# Equal spacing of Al dopants in ZnO

## Problem

A ZnO film is grown by atomic layer deposition in supercycles, each made of $N$ ZnO cycles and one Al cycle. The target mean Al concentration is $C$ = 1.0 × 10²⁰ cm⁻³. Use the following model.

- Each Al cycle leaves one flat plane with $s$ Al atoms per unit area. These atoms replace Zn, stay in their plane and add no thickness.
- Each ZnO cycle adds an assumed thickness $g$ = 0.20 nm, so the planes are $D=Ng$ apart. Positions are treated as continuous, and the crystal lattice serves to count sites.
- An Al cycle run to saturation deposits an assumed $s_{\rm sat}$ = 4.0 × 10¹⁴ cm⁻².
- The film is wurtzite with its $c$ axis normal to the planes. Its lattice constants are $a$ = 3.25 Å and $c$ = 5.207 Å (compiled room-temperature values, arXiv:1206.3780).

Define the in-plane spacing as $\ell=s^{-1/2}$, the side of a square whose area is the area per Al atom. Call the arrangement *isotropic* when $\ell=D$.

**(a)** Find the isotropic $s$ and $D$, and the fraction of Zn sites replaced in a doped plane.

**(b)** Find $D/\ell$ when saturated Al cycles supply the target concentration.

**(c)** With $s$ adjustable, find the whole number $N$ that brings $D/\ell$ closest to 1 at the target concentration.

**(d)** For square arrays stacked directly above one another, show that isotropy minimizes the greatest distance from a point of the film to its nearest Al atom.

**(e)** Find how the condition changes if the in-plane spacing means the average nearest-neighbor distance of randomly placed atoms.

## Solution

### (a) The isotropic condition

**Student:** The concentration is given. Doesn't that already fix the distance between dopants?

**Lecturer:** Count them. A slab of area $S$ that spans $M$ periods contains $MsS$ atoms in a volume $MSD$, so

$$C=\frac{s}{D}=\frac{1}{\ell^2D}.$$

Doubling both $s$ and $D$ leaves $C$ unchanged, although the atoms crowd together within each plane and the planes move apart. You need a second condition.

**Student:** That would be $\ell=D$. But why should it have just one solution?

**Lecturer:** Define the anisotropy $A=D/\ell=D\sqrt{s}$. Eliminating either $s=CD$ or $D=s/C$ gives

$$A=\sqrt{CD^3}=\frac{s^{3/2}}{C}.$$

At fixed $C$, this rises strictly from zero to infinity as $D$ increases, so it passes through 1 once. Hence $\ell=D$ if and only if

$$\boxed{D=D_*=C^{-1/3},\qquad s=s_*=C^{2/3}.}$$

Our target is $C$ = 0.100 nm⁻³, which gives

$D_*$ = (0.100 nm⁻³)$^{-1/3}$ = 2.15 nm,

$s_*$ = (0.100 nm⁻³)$^{2/3}$ = 0.215 nm⁻² = 2.15 × 10¹³ cm⁻².

**Student:** Nothing about ZnO went into that.

**Lecturer:** The condition is geometric. The host enters when we convert it to site fractions. The wurtzite cell has a basal area $\sqrt3a^2/2$, a height $c$ and two Zn atoms, one in each of two basal layers. The site densities per layer and per volume are therefore

$$\sigma_{\rm Zn}=\frac{2}{\sqrt3a^2},\qquad n_{\rm Zn}=\frac{2\sigma_{\rm Zn}}{c}.$$

These come to 1.09 × 10¹⁵ cm⁻² and 4.20 × 10²² cm⁻³. In a doped plane, Al replaces $s_*/\sigma_{\rm Zn}$ = 1.97 % of one layer's Zn. Averaged over the film, it replaces $C/n_{\rm Zn}$ = 0.238 %.

### (b) Saturated Al cycles

**Student:** The surface reaction is self-limiting. I would let it saturate and set the concentration with the cycle ratio.

**Lecturer:** That reaches the right mean concentration. With the model's saturated density, it requires

$D=s_{\rm sat}/C$ = (4 nm⁻²)/(0.100 nm⁻³) = 40 nm,

or $N=D/g$ = 200 cycles. Within each plane, however, $\ell=s_{\rm sat}^{-1/2}$ = 0.500 nm. The anisotropy is $A$ = 80.

**Student:** Then I bring the planes closer until the two spacings match.

**Lecturer:** Setting $D=s_{\rm sat}^{-1/2}$ makes the concentration $s_{\rm sat}^{3/2}$ = 8.00 × 10²¹ cm⁻³, which is 80 times the target. You have two requirements, one on $C$ and one on $A$, and at this $s$ no choice of $D$ meets both. You must lower $s$ as well.

### (c) A whole number of cycles

**Student:** Even so, I can't run $D_*/g$ = 10.8 cycles.

**Lecturer:** Since $A$ increases with $N$, the best whole number is one of the two on either side of that value. For each, hold the concentration at its target by choosing

$$s=CNg,\qquad\text{so that}\qquad A=\sqrt{C(Ng)^3}.$$

Here are both candidates, together with the saturated recipe.

| $N$ | $D$ (nm) | $s$ (cm⁻²) | $\ell$ (nm) | $A$ |
|---|---|---|---|---|
| 10 | 2 | 2.00 × 10¹³ | 2.24 | 0.894 |
| 11 | 2.20 | 2.20 × 10¹³ | 2.13 | 1.03 |
| 200 | 40 | 4 × 10¹⁴ | 0.500 | 80 |

The model's best choice is $N$ = 11. Each Al cycle must then deliver $s/s_{\rm sat}$ = 5.50 % of the saturated amount.

**Student:** So I have to give up saturation?

**Lecturer:** You can instead reduce what there is to saturate. Suppose the saturated uptake is proportional to the number of open reactive sites, and that a removable blocker covers some of them during the Al pulse. Blocking 94.5 % of the sites then gives the required density with the remaining sites fully reacted.

### (d) What equal spacing minimizes

**Student:** Every row of that table has the same concentration. In what sense is one of them more uniform?

**Lecturer:** Ask how far a point can be from its nearest Al atom. For aligned square arrays, away from the film's surfaces, the points nearest to a given atom fill a box of sides $\ell$, $\ell$ and $D$ centered on it. The farthest are the corners, at

$$r_{\max}=\tfrac12\sqrt{2\ell^2+D^2}.$$

Apply the inequality of arithmetic and geometric means to the positive quantities $\ell^2$, $\ell^2$ and $D^2$, and use $\ell^2D=1/C$:

$$\frac{2\ell^2+D^2}{3}\ge\left(\ell^4D^2\right)^{1/3}=C^{-2/3}.$$

Equality holds if and only if $\ell=D$. Thus

$$r_{\max}\ge\frac{\sqrt3}{2}\,C^{-1/3},$$

and the simple cubic array attains this minimum of 1.87 nm. The recipe with $N$ = 11 exceeds it by 0.022 %. The saturated recipe gives 20.0 nm, or 10.7 times the minimum.

### (e) Random positions within a plane

**Student:** But nothing in the deposition model puts the atoms on a square grid.

**Lecturer:** The count $C=s/D$ and parts (a) to (c) need no grid, because we defined $\ell$ through the area per atom. A nearest-neighbor distance does depend on the arrangement. Take independent, uniformly random positions within each plane. By Poisson statistics, the probability that an atom has no neighbor in its own plane within a distance $r$ is $e^{-\pi sr^2}$. Integrating this probability gives the mean nearest-neighbor distance in the plane:

$$\langle r\rangle=\int_0^\infty e^{-\pi sr^2}\,dr=\frac{1}{2\sqrt{s}}.$$

**Student:** That is half of $\ell$. So the boxed result changes?

**Lecturer:** Its prefactor changes with the definition. Write the chosen in-plane distance as $\kappa s^{-1/2}$, with $\kappa$ a constant. Equating it to $D$ and using $s=CD$ gives $CD^3=\kappa^2$, so

$$D=\kappa^{2/3}C^{-1/3},\qquad s=\kappa^{2/3}C^{2/3}.$$

For the random nearest-neighbor distance, $\kappa=1/2$, which gives $D$ = 1.36 nm and $s$ = 1.36 × 10¹³ cm⁻². For the area-per-atom spacing, $\kappa=1$, and we recover planes of 2.15 × 10¹³ Al atoms per cm² set 2.15 nm apart.

The rising plane spacing $D=Ng$ crosses each falling in-plane distance just once, $\langle r\rangle$ at $N$ = 6.79 and $\ell$ at $N$ = 10.8. The plot treats $N$ as continuous, with $g$ = 0.20 nm and with $s=CNg$ adjusted to hold $C$ at 1.0 × 10²⁰ cm⁻³. Saturated Al cycles lie far beyond both crossings, at $N$ = 200, where $D$ is 80 times $\ell$.

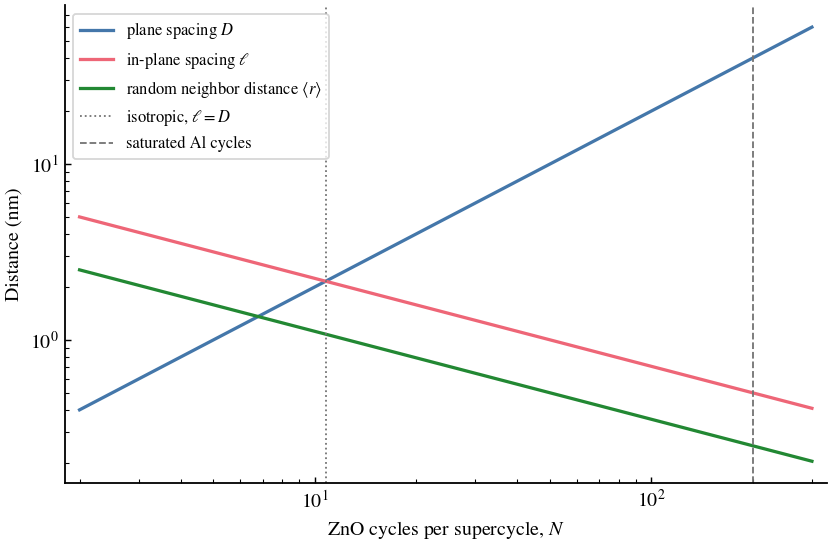

